Student: An ion crosses the silicon under a memory cell, and part of the charge it frees flows through the magnetic tunnel junction. Suppose I know neither the height nor the shape of that pulse. How can any amount of charge be called safe, when the motion of the magnet depends on the whole waveform?

Lecturer: By counting angular momentum. We shall show that a free layer starting on its easy axis cannot reach the equator unless the junction passes at least

Q₀ = e Ms V/(g p μB),

which is e Ms V/(2 p μB) for g = 2. We use SI units. Here e > 0 is the elementary charge and μB the Bohr magneton, while Ms, V and g are the saturation magnetization, volume and g-factor of the free layer. The number p limits the angular momentum delivered per electron. There are four premises.

First, the free layer is a uniaxial macrospin. Its moment is Ms V m, with m a unit vector, and its angular momentum is −S m, where

S = Ms V/γ,  γ = g μB/ħ > 0.

The easy axis is z, the polar angle of m is θ, and u = cos θ. The magnetic energy is E = −K V u² with constant K > 0, and there is no applied or stray field. The effective field points along z and equals −(dE/du)/(Ms V) = 2Ku/Ms. We define the frequency ω = 2γK/Ms.

Second, the temperature is zero, so there is no random torque, and m obeys the Gilbert equation with a constant damping α ≥ 0:

dm/dt = −ω u m × ẑ + α m × dm/dt + τ.  (1)

The vector τ is finite and perpendicular to m, and it contains every torque due to the current I(t).

Student: Then the whole difficulty is hidden in τ. You would need a transport theory of the junction to know it.

Lecturer: An inequality will do, and that is the third premise: each electron passing through the junction delivers at most pħ of angular momentum along z. In this convention an electron that hands over a complete spin reversal, from +ħ/2 to −ħ/2, corresponds to p = 1. Electrons pass at the rate |I|/e, and the current delivers axial angular momentum at the rate −S τ_z. Therefore S|τ_z| ≤ pħ|I|/e, or

|τ_z| ≤ |I|/Q₀,  with Q₀ = eS/(pħ) = e Ms V/(g p μB).  (2)

Fourth, τ lies in the plane containing m and the easy axis, so it has no component around that axis. Within these limits it may depend on angle, current and time in any way.

Student: And what counts as an upset?

Lecturer: The bit is the sign of u. It starts at u = u₀ > 0 at time zero, with u₀ = 1 for a start on the axis. Since u is continuous, it cannot change sign without reaching the equator, u = 0. Call the first such time t₁, and define

Q = ∫ |I| dt, taken from 0 to t₁.

The absolute value lets the argument cover pulses that change direction.

Student: Equation (1) has dm/dt on both sides. I don't trust a statement about the sign of the damping until that is untangled.

Lecturer: Then resolve it into components. Let φ be the azimuth, and let n_θ and n_φ be the unit vectors of increasing θ and φ. They satisfy

m × n_θ = n_φ,  m × n_φ = −n_θ,  m × ẑ = −sin θ n_φ.

With a prime for the time derivative, dm/dt = θ′ n_θ + φ′ sin θ n_φ. Write τ = τ_θ n_θ + τ_φ n_φ, keeping τ_φ for now so that you can see where the fourth premise enters. The two components of (1) are

θ′ = −α φ′ sin θ + τ_θ,

φ′ sin θ = ω sin θ cos θ + α θ′ + τ_φ.

Insert the second into the first and collect the terms in θ′:

(1 + α²) θ′ = τ_θ − α τ_φ − α ω sin θ cos θ.  (3)

Now multiply by −sin θ. Because u′ = −θ′ sin θ and τ_z = −τ_θ sin θ, we get

(1 + α²) u′ = τ_z + α τ_φ sin θ + α ω u(1 − u²).  (4)

This also holds at the pole, where the azimuth is undefined: there dm/dt and τ are perpendicular to z, and every term vanishes. The fourth premise sets τ_φ = 0 and leaves

(1 + α²) u′ = τ_z + α ω u(1 − u²).  (5)

Student: That is still nonlinear, with an unknown function in it. You can't solve it.

Lecturer: We can integrate it without solving it. From 0 to t₁ the left side gives −(1 + α²)u₀. Moving terms across,

−∫ τ_z dt = (1 + α²) u₀ + α ω ∫ u(1 − u²) dt.

By (2), the left side is at most Q/Q₀. Hence

Q ≥ Q₀ [(1 + α²) u₀ + α ω ∫ u(1 − u²) dt].  (6)

Before the first arrival at the equator u lies between 0 and 1, so the integrand u(1 − u²) is non-negative along the whole path, however it wanders. For a start on the easy axis,

Q ≥ (1 + α²) Q₀ ≥ Q₀ = e Ms V/(g p μB).  (7)

Damping enters (6) through two non-negative terms. The term in α² reflects the slower response to a given torque. The integral counts the angular momentum that the current must replace while the magnet relaxes toward its starting pole. For α > 0 the required charge is strictly above Q₀.

Student: But K has dropped out of Q₀. The equator lies an energy KV above the pole. Surely a higher barrier takes more electrons to climb.

Lecturer: The anisotropy torque is proportional to m × ẑ and has no axial component, so it does not enter the count directly. To follow the energy, set α = 0. Then u′ = τ_z, and in the starting hemisphere

dE/dt = −2KV u τ_z ≤ 2KV u |I|/Q₀.

Divide by the electron rate |I|/e and use 2KV = ωS. The work per electron is at most pħωu. Raising K increases the barrier and this allowance in the same proportion, so the least number of electrons stays the same. With damping, K does enter, through ω in (6).

Student: Perhaps your inequality is just loose, and the same premises give a larger constant.

Lecturer: Here is a case that attains it. Take α = 0, a ramp I = 2Q₀t/t₁², and a torque that saturates (2), τ_z = −I/Q₀. Equation (5) gives u = 1 − t²/t₁², which reaches zero at t₁, and the charge passed is Q₀. The torque needed is

τ_θ = θ′ = 2/√(2t₁² − t²),

which is finite throughout. All four premises are met, so they cannot yield a larger bound valid for every α ≥ 0.

Student: I still object to the fourth premise. A torque around the axis carries no axial angular momentum. Why should you need to exclude it?

Lecturer: Without damping I don't need to, since τ_φ then drops out of (4). With damping I do. Take a constant current and a field-like torque, τ_θ = 0 and τ_φ = −b sin θ, with b = χ|I| for some positive constant χ. It has τ_z = 0 and so satisfies (2) for any χ. Equation (4) becomes

(1 + α²) u′ = −α (1 − u²)(b − ωu).

Start slightly off the axis, u₀ < 1, with b > ω. Then u falls at a rate of at least α(1 − u₀²)(b − ω)/(1 + α²), and the charge needed to reach the equator obeys

Q ≤ (1 + α²) u₀ |I| / [α (1 − u₀²)(χ|I| − ω)].

This tends to zero as χ grows. The current now acts as a magnetic field, and the damping term supplies the axial angular momentum. So the statement that damping raises the charge needs the fourth premise, or some other restriction on τ_φ.

Student: Then try a definite torque that meets your premises. With the reference layer magnetized along z, the Slonczewski torque vanishes on the axis. At zero temperature your magnet never starts.

Lecturer: Correct, and that is consistent with (7), which is a necessary condition and not a sufficient one. Take that torque with constant efficiency, and let positive current push m away from +z:

τ = (I/Q₀) m × (m × ẑ) = (I/Q₀) sin θ n_θ.

If you write the prefactor as ħηI/(2eS), with a spin-transfer efficiency η, then p = η/2. The axial component is τ_z = −(I/Q₀)(1 − u²), which respects (2) and saturates it at the equator. Equation (5) becomes

(1 + α²) u′ = −(1 − u²)(I/Q₀ − α ω u).  (8)

The right side is smooth in u and vanishes at u = 1, so a magnet starting there stays there. Give it an initial tilt θ₀, so that u₀ = cos θ₀ < 1, and apply a constant current above

I_c = α ω Q₀ = 2α e K V/(pħ).

The last factor in (8) is then positive all the way to the equator. Put r = I_c/I < 1 and separate the variables:

Q = I t₁ = (1 + α²) Q₀ F,  F = ∫ du/[(1 − u²)(1 − ru)], from 0 to u₀.  (9)

The integrand splits into partial fractions,

1/[2(1 − r)(1 − u)] + 1/[2(1 + r)(1 + u)] − r²/[(1 − r²)(1 − ru)],

and each integrates to a logarithm:

F = −ln(1 − u₀)/[2(1 − r)] + ln(1 + u₀)/[2(1 + r)] + r ln(1 − ru₀)/(1 − r²).  (10)

The integrand in (9) increases with r, and r is proportional to α. At a fixed current above threshold, the charge therefore rises monotonically with damping. At α = 0 it is Q₀ artanh u₀, which exceeds Q₀u₀ and diverges as the initial tilt goes to zero.

Student: All of that concerns charge through the junction. The ion gives me charge collected at a circuit node.

Lecturer: We connect them by a circuit premise: during the strike, the time integral of |I| equals a fraction f of the collected charge Q_col, with 0 < f ≤ 1. An upset from the easy axis then requires

Q_col ≥ Q₀/f ≥ Q₀.  (11)

For a smaller strike, integrate (5) up to any time t before the equator is reached and drop the non-negative damping integral, as before. This gives (1 + α²)(1 − u) ≤ f Q_col/Q₀, and therefore

u(t) ≥ 1 − f Q_col/Q₀ > 0.  (12)

Once the current stops, (5) gives u′ ≥ 0 in this hemisphere, so the bit is kept.

Student: Put numbers to it for a pillar that gets its easy axis from its shape.

Lecturer: Take a circular cylinder of diameter 15 nm, with radius R and an assumed free-layer height L = 30 nm. For this model pillar we also assume Ms = 1000 kA/m, g = 2, p = 0.25, α = 0.005, and no anisotropy other than that of shape. The results belong to this model.

Let N be the demagnetizing factor along z. The three factors sum to one, so each transverse factor is (1 − N)/2. The magnetostatic energy is ½ μ₀Ms²V [N u² + (1 − N)(1 − u²)/2], with μ₀ the vacuum permeability. Comparing its term in u² with −KVu² gives

K = μ₀Ms² (1 − 3N)/4.

For a uniformly magnetized cylinder, the magnetic surface charges ±Ms on the end faces give the standard expression

N = (2R/L) [4/(3π) − ∫ J₁(x)² exp(−xL/R) dx/x²],

where J₁ is the Bessel function of order one and x runs from 0 to ∞. The first term comes from the self-energy of the faces, and the second from their mutual energy.

Here N = 0.182, below 1/3, so the pillar axis is the easy axis. The volume is V = 5300 nm³, the barrier is KV = 4.72 eV, and ω = 5.02 × 10¹⁰ s⁻¹. The angular momentum is S = 2.86 × 10⁵ ħ. Reaching the equator from the axis takes at least 1.14 × 10⁶ electrons, or

Q₀ = 183 fC.

At fixed diameter, Ms, g and p, this bound grows in proportion to the height, by 6.11 fC per nanometre.

Student: How far above it does the Slonczewski torque lie, and what does that mean for a strike?

Lecturer: Its threshold is I_c = 46.0 μA. Assume an initial tilt of 0.1 rad and a constant current of 200 μA, so that r = 0.230. Equations (9) and (10) give Q = 670 fC, delivered in 3.35 ns, which is 3.66 times Q₀. With the damping removed, the same current needs 549 fC, less than with damping and still above Q₀.

With damping, the charge needed to reach the equator climbs steeply as the current falls toward I_c = 46.0 μA, and at large currents it approaches the undamped value of 549 fC from above. The curves follow (9) and (10) for this pillar at a fixed initial tilt of 0.1 rad, with α = 0.005 and with α = 0. Both stay well above Q₀ = 183 fC, however strong the current.

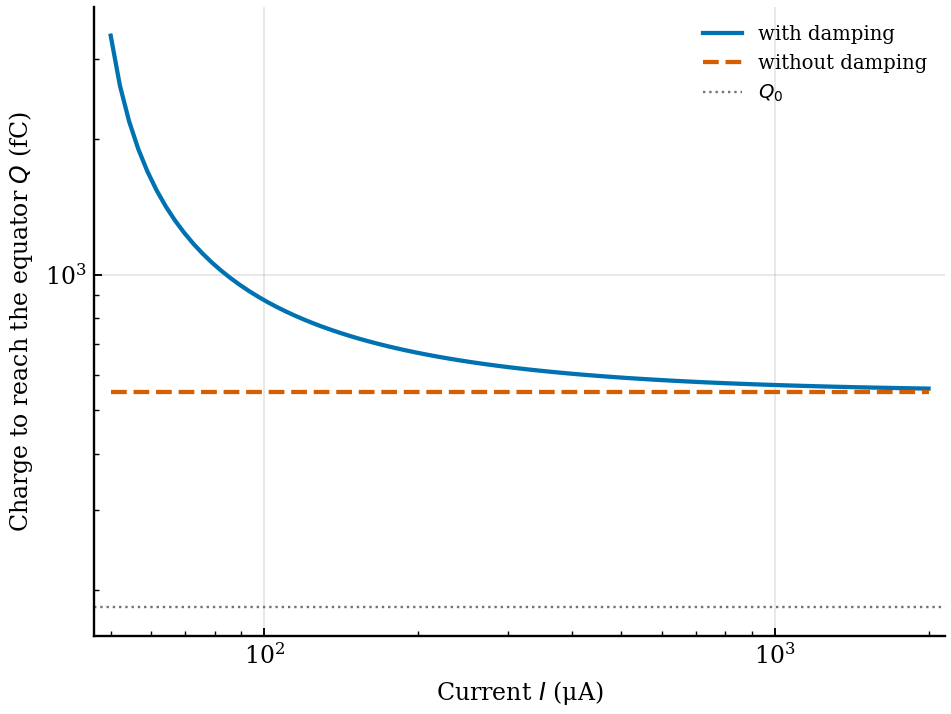

Finally, assume a strike with Q_col = 100 fC, all of it passing through the junction, so that f = 1. This is below Q₀. By (12), a magnet starting on the axis keeps u ≥ 0.454 and tilts by at most 1.10 rad. Under our premises no waveform carrying that charge can upset this pillar.